# Appendix. The Gell-Mann–Low theorem and the level-shift formulas

## 1. Premises and statement

Let $H_0$ be a self-adjoint operator, $V$ a bounded self-adjoint operator of norm $\|V\|$, and $\Phi$ a normalized eigenvector with $H_0\Phi=E_0\Phi$. For real $g$ the operator $H=H(g)=H_0+gV$ is self-adjoint on the domain of $H_0$. We take $g\ge 0$, since the opposite sign can be absorbed in $V$. The coupling is switched on and off according to

$$H_\varepsilon(t)=H_0+g\,e^{-\varepsilon|t|}V, \tag{1}$$

where $\varepsilon>0$ is a rate, so that $\hbar\varepsilon$ is an energy. The interaction picture is chosen to coincide with the Schrödinger picture at $t=0$. With $V_I(t)=e^{iH_0t/\hbar}Ve^{-iH_0t/\hbar}$, its evolution operator obeys

$$i\hbar\,\partial_tU_\varepsilon(t,s)=g\,e^{-\varepsilon|t|}V_I(t)\,U_\varepsilon(t,s),\qquad U_\varepsilon(s,s)=1. \tag{2}$$

Iteration of (2) gives the Dyson series. Its $n$th term is an integral over $n$ ordered times, which fill the fraction $1/n!$ of the $n$-dimensional cube. Because $\int e^{-\varepsilon|t|}dt=2/\varepsilon$ over the whole axis, this term has norm at most $(2g\|V\|/\hbar\varepsilon)^n/n!$. The series therefore converges in norm, uniformly in $t$ and $s$. The limits of infinite times exist, are unitary, and are power series in $g$ with infinite radius of convergence. We may thus define $S_\varepsilon=U_\varepsilon(\infty,-\infty)$ and

$$\chi^\pm=U_\varepsilon(0,\mp\infty)\Phi,\qquad a_\pm=\langle\Phi|\chi^\pm\rangle,\qquad \Psi_\varepsilon^\pm=\chi^\pm/a_\pm . \tag{3}$$

Inner products are antilinear in the first argument. The expression $\partial_g\ln f$ means $(\partial_gf)/f$, so no branch of the logarithm has to be chosen. Derivatives with respect to $g$ are taken at fixed $\varepsilon$, before the limit $\varepsilon\to0$.

Fix an interval $J=[g_1,g_2]$ with $0<g_1<g_2$. For each sign we formulate a convergence premise.

**Premise (L±).** For all sufficiently small $\varepsilon$, $a_\pm$ has no zero on $J$, and $\Psi_\varepsilon^\pm$ converges in norm to a vector $\Psi^\pm$ as $\varepsilon\to0$, uniformly for $g$ in $J$.

**Theorem.** Under (L+), for each $g$ in $J$ the vector $\Psi^+$ is an eigenvector of $H_0+gV$ with eigenvalue $E_0+\Delta E$, where

$$\Delta E=\lim_{\varepsilon\to0}\,i\hbar\varepsilon\,g\,\partial_g\ln\langle\Phi|U_\varepsilon(0,-\infty)|\Phi\rangle . \tag{4}$$

If (L−) holds as well and $\langle\Psi^-|\Psi^+\rangle\ne0$, the same shift is given by Sucher's formula,

$$\Delta E=\lim_{\varepsilon\to0}\,\frac{i\hbar\varepsilon}{2}\,g\,\partial_g\ln\langle\Phi|S_\varepsilon|\Phi\rangle . \tag{5}$$

## 2. A differential equation in the coupling

For $t\le0$ write $U_\varepsilon(t,-\infty)\Phi=\sum_ng^n\chi_n(t)$. Equation (2) gives $\chi_0(t)=\Phi$ and

$$\chi_n(t)=-\frac{i}{\hbar}\int_{-\infty}^te^{\varepsilon t'}V_I(t')\,\chi_{n-1}(t')\,dt'.$$

We show by induction that $\chi_n(t)=e^{n\varepsilon t}e^{i(H_0-E_0)t/\hbar}\chi_n^+$ with a constant vector $\chi_n^+$. For $n=0$ this holds with $\chi_0^+=\Phi$. If it holds for $n-1$, the integrand is $e^{n\varepsilon t'}e^{i(H_0-E_0)t'/\hbar}V\chi_{n-1}^+$. Integration supplies the factor $[n\varepsilon+i(H_0-E_0)/\hbar]^{-1}$, and the lower limit contributes nothing because $n\varepsilon>0$. The form is thus reproduced.

For $\chi^-$ the integration starts at $+\infty$ and the switching factor is $e^{-\varepsilon t'}$, which replaces $\varepsilon$ by $-\varepsilon$. Including the prefactor $-i/\hbar$, we obtain for both signs

$$\chi^\pm=\sum_{n=0}^\infty g^n\chi_n^\pm,\qquad \chi_n^\pm=\frac{1}{E_0-H_0\pm in\hbar\varepsilon}\,V\chi_{n-1}^\pm,\qquad \chi_0^\pm=\Phi. \tag{6}$$

The resolvent in (6) has norm at most $1/(n\hbar\varepsilon)$ and maps into the domain of $H_0$. Multiplying by its inverse gives

$$(H_0-E_0)\chi_n^\pm+V\chi_{n-1}^\pm=\pm in\hbar\varepsilon\,\chi_n^\pm .$$

Now multiply by $g^n$, sum over $n\ge1$, and use $ng^n=g\,\partial_gg^n$ together with $(H_0-E_0)\Phi=0$. The sums of the second and third terms converge in norm, hence so does that of the first. Since a self-adjoint operator is closed, $\chi^\pm$ lies in the domain of $H_0$ and

$$(H-E_0)\chi^\pm=\pm i\hbar\varepsilon\,g\,\partial_g\chi^\pm . \tag{7}$$

The size of either side can be bounded independently of $\varepsilon$. Differentiating (2) with respect to $g$ and solving by variation of constants gives

$$\partial_gU_\varepsilon(0,-\infty)=-\frac{i}{\hbar}\int_{-\infty}^0e^{\varepsilon t}\,U_\varepsilon(0,t)V_I(t)U_\varepsilon(t,-\infty)\,dt .$$

By unitarity the norm of this operator is at most $\|V\|/\hbar\varepsilon$, so (7) implies

$$\|(H-E_0)\chi^+\|\le g\|V\|. \tag{8}$$

## 3. The eigenvector and the first shift formula

Take the inner product of (7) with $\Phi$. The term containing $H_0-E_0$ drops out, and division by $a_\pm$ yields

$$\Delta_\varepsilon^\pm\equiv\pm i\hbar\varepsilon\,g\,\partial_g\ln a_\pm=g\,\langle\Phi|V|\Psi_\varepsilon^\pm\rangle . \tag{9}$$

Next insert $\chi^\pm=a_\pm\Psi_\varepsilon^\pm$ in (7). By the product rule, the derivative of $a_\pm$ produces $\Delta_\varepsilon^\pm$, and what remains is

$$(H-E_0-\Delta_\varepsilon^\pm)\Psi_\varepsilon^\pm=\pm i\hbar\varepsilon\,g\,\partial_g\Psi_\varepsilon^\pm . \tag{10}$$

Assume (L+). Since $V$ is bounded, (9) shows that $\Delta_\varepsilon^+$ converges uniformly on $J$ to

$$\Delta E=g\,\langle\Phi|V|\Psi^+\rangle .$$

The premise does not bound $\partial_g\Psi_\varepsilon^+$, so we remove the right side of (10) by integrating over $g$. For a fixed vector $f$ in the domain of $H_0$, equation (10) gives

$$F_\varepsilon(g)\equiv\langle(H-E_0)f|\Psi_\varepsilon^+\rangle-\Delta_\varepsilon^+\langle f|\Psi_\varepsilon^+\rangle=i\hbar\varepsilon\,g\,\partial_g\langle f|\Psi_\varepsilon^+\rangle .$$

The functions $F_\varepsilon$ are continuous and, by their definition and (L+), converge uniformly on $J$. Their limit $F$ is therefore continuous, and for any $g_a<g_b$ in $J$,

$$\int_{g_a}^{g_b}F(g)\,\frac{dg}{g}=\lim_{\varepsilon\to0}\,i\hbar\varepsilon\,\Big[\langle f|\Psi_\varepsilon^+\rangle\Big]_{g_a}^{g_b}=0,$$

because the bracket has a finite limit. A continuous function whose integral over every subinterval vanishes is zero. Hence $\langle(H-E_0)f|\Psi^+\rangle=\Delta E\,\langle f|\Psi^+\rangle$ for every $f$ in the domain. By self-adjointness, $\Psi^+$ belongs to that domain and

$$H\Psi^+=(E_0+\Delta E)\Psi^+ . \tag{11}$$

The vector $\Psi^+$ is not zero, since $\langle\Phi|\Psi^+\rangle=1$. It is thus an eigenvector, $\Delta E$ is real, and (9) becomes (4). Under (L−) the same argument with $\varepsilon\to-\varepsilon$ shows that $\Psi^-$ is an eigenvector of $H$.

## 4. Sucher's formula

The composition law and unitarity give $S_\varepsilon=U_\varepsilon(0,\infty)^\dagger U_\varepsilon(0,-\infty)$, so that

$$\langle\Phi|S_\varepsilon|\Phi\rangle=\langle\chi^-|\chi^+\rangle=a_-^*a_+\langle\Psi_\varepsilon^-|\Psi_\varepsilon^+\rangle .$$

According to (7), $g\,\partial_g\chi^\pm=\mp(i/\hbar\varepsilon)(H-E_0)\chi^\pm$. The sign for $\chi^-$ is reversed by complex conjugation in the first slot of the inner product. The two factors therefore contribute equally:

$$g\,\partial_g\langle\chi^-|\chi^+\rangle=-\frac{2i}{\hbar\varepsilon}\,\langle\chi^-|(H-E_0)|\chi^+\rangle .$$

Multiplying by $i\hbar\varepsilon/2$ and dividing by $\langle\chi^-|\chi^+\rangle$ cancels the amplitudes $a_\pm$:

$$\Sigma_\varepsilon\equiv\frac{i\hbar\varepsilon}{2}\,g\,\partial_g\ln\langle\Phi|S_\varepsilon|\Phi\rangle=\frac{\langle\Psi_\varepsilon^-|(H-E_0)|\Psi_\varepsilon^+\rangle}{\langle\Psi_\varepsilon^-|\Psi_\varepsilon^+\rangle}. \tag{12}$$

Assume (L+), (L−) and $\langle\Psi^-|\Psi^+\rangle\ne0$. Eigenvectors of a self-adjoint operator that are not orthogonal have the same eigenvalue, so $(H-E_0)\Psi^-=\Delta E\,\Psi^-$. The numerator of (12) can then be written as

$$\langle\Psi_\varepsilon^--\Psi^-|(H-E_0)\Psi_\varepsilon^+\rangle+\Delta E\,\langle\Psi^-|\Psi_\varepsilon^+\rangle .$$

Since $\|\chi^+\|=1$, we have $1/|a_+|=\|\Psi_\varepsilon^+\|$, and (8) gives $\|(H-E_0)\Psi_\varepsilon^+\|\le g\|V\|\,\|\Psi_\varepsilon^+\|$, which stays bounded. The first term thus tends to zero by the Cauchy–Schwarz inequality. The second tends to $\Delta E$ times the limit of the denominator. This proves (5).

## 5. A gap and a nonzero overlap guarantee the limits

The convergence premises follow from a gap condition together with a nonzero overlap of the eigenvector with $\Phi$.

**Premise (G).** For $0\le\lambda\le g_2$, $H(\lambda)$ has a nondegenerate eigenvalue $E(\lambda)$, continuous in $\lambda$ and isolated from the rest of the spectrum, with $E(0)=E_0$. For $\lambda$ in $J$ its eigenvector is not orthogonal to $\Phi$.

By the Kato–Rellich theory of isolated eigenvalues, $E(\lambda)$, a suitably chosen normalized eigenvector $\phi(\lambda)$, and the inverse of $H-E$ on the complement of $\phi$ are smooth in $\lambda$. A prime denotes $\partial_\lambda$. Fix the phase by $\phi(0)=\Phi$ and the parallel-transport condition $\langle\phi|\phi'\rangle=0$. Then $\phi'$ lies in that complement, and we may define

$$\eta=(H-E)^{-1}\phi',\qquad \theta(\lambda)=\int_0^\lambda\frac{E(x)-E_0}{x}\,dx . \tag{13}$$

The integrand is finite at $x=0$ because $E$ is differentiable. Consider the trial vector $\xi=e^{-i\theta/\hbar\varepsilon}(\phi+i\hbar\varepsilon\lambda\eta)$. Using $\lambda\theta'=E-E_0$, we find

$$\begin{aligned}\big[i\hbar\varepsilon\lambda\,\partial_\lambda-(H-E_0)\big]\xi&=e^{-i\theta/\hbar\varepsilon}\big[(E-H)(\phi+i\hbar\varepsilon\lambda\eta)+i\hbar\varepsilon\lambda\phi'-\hbar^2\varepsilon^2\lambda(\lambda\eta)'\big]\\&=-\hbar^2\varepsilon^2\lambda\,e^{-i\theta/\hbar\varepsilon}(\lambda\eta)',\end{aligned}$$

where the terms linear in $\varepsilon$ cancel by (13). The same operator annihilates $\chi^+(\lambda)$ by (7). The difference $\rho=\chi^+-\xi$ therefore satisfies

$$\rho'=-\frac{i}{\hbar\varepsilon\lambda}(H-E_0)\rho-i\hbar\varepsilon\,e^{-i\theta/\hbar\varepsilon}(\lambda\eta)',\qquad\rho(0)=0 .$$

The first term does not contribute to $(\|\rho\|^2)'=2\,\mathrm{Re}\langle\rho|\rho'\rangle$, because $H$ is self-adjoint. Hence $\|\rho\|$ grows at a rate of at most $\hbar\varepsilon\|(\lambda\eta)'\|$. Integrating, and repeating the argument with $\varepsilon\to-\varepsilon$, we obtain the adiabatic estimate

$$\big\|\chi^\pm-e^{\mp i\theta(g)/\hbar\varepsilon}\phi(g)\big\|\le\hbar\varepsilon\left[g\|\eta(g)\|+\int_0^g\|(\lambda\eta)'\|\,d\lambda\right]. \tag{14}$$

On the closed interval $J$ the bracket is bounded and $|\langle\Phi|\phi\rangle|$ has a positive minimum. The phase factor cancels in the ratio (3), and both $\Psi_\varepsilon^+$ and $\Psi_\varepsilon^-$ converge uniformly to $\phi/\langle\Phi|\phi\rangle$. Thus (G) implies all the premises of (4) and (5), with $\Delta E=E(g)-E_0$.

Equation (14) also shows that $\chi^\pm$ itself has no limit where $\theta(g)\ne0$, and that $\langle\Phi|S_\varepsilon|\Phi\rangle=e^{-2i\theta/\hbar\varepsilon}+O(\varepsilon)$. The shift $\Delta E=g\,\partial_g\theta$ is the logarithmic-scale derivative of the coefficient of the divergent phase. The full time axis accumulates this phase twice, which accounts for the factor $1/2$ in (5).

## 6. Expansion in the coupling

Let $E_0$ be isolated and nondegenerate. At fixed $\varepsilon$ we have $a_+=1$ at $g=0$, so near that point there are expansions $\Psi_\varepsilon^+=\Phi+\sum_{n\ge1}g^n\Psi_n$ and $\Delta_\varepsilon^+=\sum_{n\ge1}g^ne_n$. The normalization makes each $\Psi_n$ with $n\ge1$ orthogonal to $\Phi$. Put $\Psi_0=\Phi$, $Q=1-|\Phi\rangle\langle\Phi|$ and $G_n=Q(E_0-H_0+in\hbar\varepsilon)^{-1}$. Comparing powers of $g$ in (9) and (10) gives

$$e_n=\langle\Phi|V|\Psi_{n-1}\rangle,\qquad\Psi_n=G_n\Big(V\Psi_{n-1}-\sum_{k=1}^{n-1}e_k\Psi_{n-k}\Big).$$

The first three coefficients are

$$e_1=\langle\Phi|V|\Phi\rangle,\quad e_2=\langle\Phi|VG_1V|\Phi\rangle,\quad e_3=\langle\Phi|VG_2(V-e_1)G_1V|\Phi\rangle . \tag{15}$$

The poles $1/(in\hbar\varepsilon)$ that arise in (6) from the intermediate state $\Phi$ are removed here by $Q$. As $\varepsilon\to0$, each $G_n$ tends to the bounded operator $G_0=Q(E_0-H_0)^{-1}$. The recursion becomes that of Rayleigh–Schrödinger perturbation theory, and we write $E^{(n)}=\lim e_n$.

To expand Sucher's form, insert (10) in (12):

$$\Sigma_\varepsilon=\Delta_\varepsilon^++i\hbar\varepsilon\,\frac{\langle\Psi_\varepsilon^-|g\,\partial_g\Psi_\varepsilon^+\rangle}{\langle\Psi_\varepsilon^-|\Psi_\varepsilon^+\rangle}.$$

The first-order term of $\Psi_\varepsilon^-$ is $gG_1^\dagger V\Phi$. At order $g^2$, the operator $G_1$ in $e_2$ is therefore replaced by $G_1+i\hbar\varepsilon G_1^2$. The resolvent identity gives

$$G_1=G_0-i\hbar\varepsilon\,G_0G_1,\qquad G_1+i\hbar\varepsilon\,G_1^2=G_0+(\hbar\varepsilon)^2G_0G_1^2 . \tag{16}$$

At this order in $g$, the error from finite switching is linear in $\varepsilon$ for (4) and quadratic for (5).

## 7. Illustration: the $1/Z$ expansion for Li⁺

Take two nonrelativistic electrons in a spin singlet and a fixed point nucleus of charge number $Z$. Measure lengths in $a_0/Z$ and energies in $Z^2E_h$, with $a_0$ the Bohr radius and $E_h$ the hartree. With $u=|\mathbf r_1-\mathbf r_2|$,

$$H_0=\sum_{j=1}^2\Big(-\tfrac12\nabla_j^2-\frac1{r_j}\Big),\qquad V=\frac1u,\qquad g=\frac1Z .$$

The unperturbed ground state is $\Phi=e^{-r_1-r_2}/\pi$, with $E_0=-1$. The angular averages of $1/u$, $u$ and $u^2$ are $1/r_>$, $r_>+r_<^2/(3r_>)$ and $r_1^2+r_2^2$, where $r_>$ and $r_<$ are the larger and smaller radius. Integration with the radial density $4r^2e^{-2r}$ of each electron gives $\langle1/u\rangle=5/8$, $\bar u=\langle u\rangle=35/16$ and $\langle u^2\rangle=6$.

**Model.** To meet the premise of a bounded perturbation, we assume a two-state model in which $H_0$ and $V$ are projected on the orthonormal pair $\Phi$ and $\Phi_1=(u-\bar u)\Phi/\sigma$, with $\sigma^2=6-\bar u^2$. For a real function $f$, integration by parts gives $\langle f\Phi|(H_0-E_0)|f\Phi\rangle=\tfrac12\langle|\nabla_1f|^2+|\nabla_2f|^2\rangle$. Since $|\nabla_ju|=1$,

$$H_0-E_0=\begin{pmatrix}0&0\\0&D\end{pmatrix},\qquad V=\begin{pmatrix}v_0&w\\w&v_1\end{pmatrix},$$

$$D=\frac1{\sigma^2},\qquad v_0=\frac58,\qquad w=\frac{1-v_0\bar u}{\sigma},\qquad v_1=\frac{v_0\bar u^2-\bar u}{\sigma^2}.$$

The values are $D$ = 0.82315, $w$ = −0.33314 and $v_1$ = 0.66117. With $\Omega=D+g(v_1-v_0)$, the lower eigenvalue is shifted by

$$\Delta E=gv_0+\tfrac12\Big(\Omega-\sqrt{\Omega^2+4g^2w^2}\Big). \tag{17}$$

The gap $\sqrt{\Omega^2+4g^2w^2}$ is at least $D$ for $g\ge0$, because $v_1>v_0$. For $g>0$ no eigenvector is orthogonal to $\Phi$, because $gw\ne0$. Premise (G) therefore holds.

The limits of (15) are $E^{(1)}=5/8$, $E^{(2)}=-w^2/D$ and $E^{(3)}=w^2(v_1-v_0)/D^2$. Restoring the energy unit,

$$\frac{E}{E_h}=-Z^2+\frac58Z+E^{(2)}+\frac{E^{(3)}}{Z}+O(Z^{-2}). \tag{18}$$

The first two terms involve $\Phi$ alone and are unaffected by the projection. The next coefficients are the model's: $E^{(2)}$ = −0.1348 and $E^{(3)}$ = 0.005925. For Li⁺, with $Z$ = 3, the four terms sum to -7.2579 $E_h$, while (17) gives a total energy of -7.2556 $E_h$. By the Rayleigh–Ritz principle the latter is an upper bound on the ground-state energy of the unprojected Hamiltonian.

**Finite switching rate.** Let $\delta$ be $\hbar\varepsilon$ in the scaled energy unit; $g$ is varied at fixed $\delta$ and then set to $1/Z$. The eigenvalues of the matrix $V$ differ by $\kappa=\sqrt{(v_1-v_0)^2+4w^2}$, and the lower one is $\mu=(v_0+v_1-\kappa)/2$. The numbers $p=v_0-\mu$ and $q=v_1-\mu$ obey $pq=w^2$ and $p+q=\kappa$. Inserting $\chi^+=e^{-i\mu g/\delta}\sum_ng^n(A_n,B_n)^{\mathsf T}$ in (7) gives

$$i\delta nA_n=pA_{n-1}+wB_{n-1},\qquad(i\delta n-D)B_n=wA_{n-1}+qB_{n-1},$$

with $A_0=1$ and $B_0=0$. The second right side is $q/w$ times the first. With $b=iD/\delta$ and $\alpha=pb/\kappa$, it follows that

$$wB_n=\frac{qn}{n+b}A_n,\qquad\frac{A_{n+1}}{A_n}=-\frac{i\kappa}{\delta}\,\frac{n+\alpha}{(n+1)(n+b)} .$$

This ratio defines the series of Kummer's function $M={}_1F_1$ with argument $z=-i\kappa g/\delta$. Using $\partial_zM(\alpha,b,z)=(\alpha/b)M(\alpha+1,b+1,z)$ in (9), we obtain

$$a_+=e^{-i\mu g/\delta}M(\alpha,b,z),\qquad\Delta_\varepsilon^+=g\left[\mu+p\,\frac{M(\alpha+1,b+1,z)}{M(\alpha,b,z)}\right]. \tag{19}$$

Write $\Psi_\varepsilon^+=(1,y)^{\mathsf T}$, so that $y=(\Delta_\varepsilon^+/g-v_0)/w$ by (9). The matrices are real, so (6) makes $\Psi_\varepsilon^-$ the complex conjugate of $\Psi_\varepsilon^+$, and (12) becomes

$$\Sigma_\varepsilon=\frac{gv_0+2gwy+(D+gv_1)y^2}{1+y^2}. \tag{20}$$

The table lists (19) and (20) for the Li⁺ model, multiplied by $Z^2$ so that the shifts are in hartrees. The last row is (17).

| $\delta$ | $\mathrm{Re}\,\Delta_\varepsilon^+$ | $\mathrm{Im}\,\Delta_\varepsilon^+$ | $\mathrm{Re}\,\Sigma_\varepsilon$ | $\mathrm{Im}\,\Sigma_\varepsilon$ |
|---|---|---|---|---|
| 0.2 | 1.749886 | -0.028273 | 1.738571 | -0.002304 |
| 0.1 | 1.745710 | -0.014355 | 1.742849 | -0.000280 |
| 0.05 | 1.744715 | -0.007193 | 1.744000 | -0.000035 |
| 0.025 | 1.744470 | -0.003598 | 1.744292 | -0.000004 |
| limit | 1.744389 | 0 | 1.744389 | 0 |

Over the four rates, the phase $\theta/\delta$ in (14) grows from 1.00 to 8.04 rad. The last halving of $\delta$ reduces $|\Delta_\varepsilon^+-\Delta E|$ by a factor of 2.00 and $|\Sigma_\varepsilon-\Delta E|$ by a factor of 4.00, in line with the linear and quadratic errors in (16). Both formulas converge to the model's level shift of 1.7444 $E_h$.

The errors $Z^2|\Delta_\varepsilon^+-\Delta E|$ and $Z^2|\Sigma_\varepsilon-\Delta E|$, in hartrees, are plotted against $\delta$ on logarithmic axes for $Z$ = 3. At small $\delta$ they run with slopes 1 and 2, slightly below the lines $w^2\delta/D^2$ and $w^2\delta^2/D^3$ that follow from (16) at order $g^2$. The advantage of Sucher's formula thus grows as the switching slows, and at $\delta$ = 0.025 its error is smaller by a factor of 37.

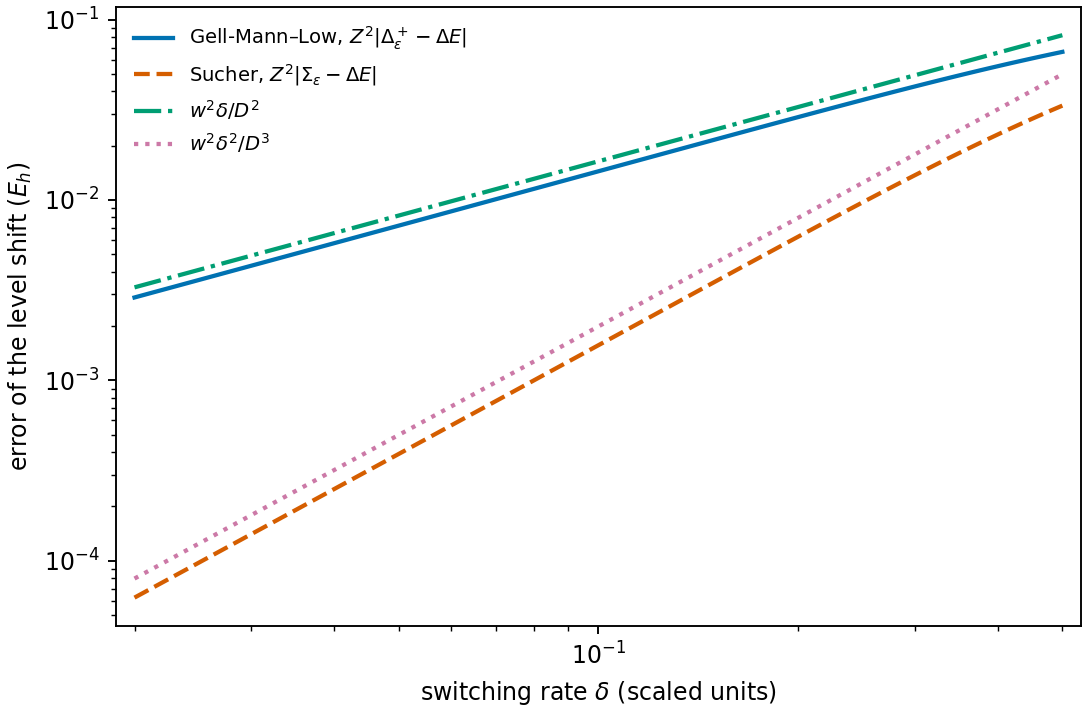

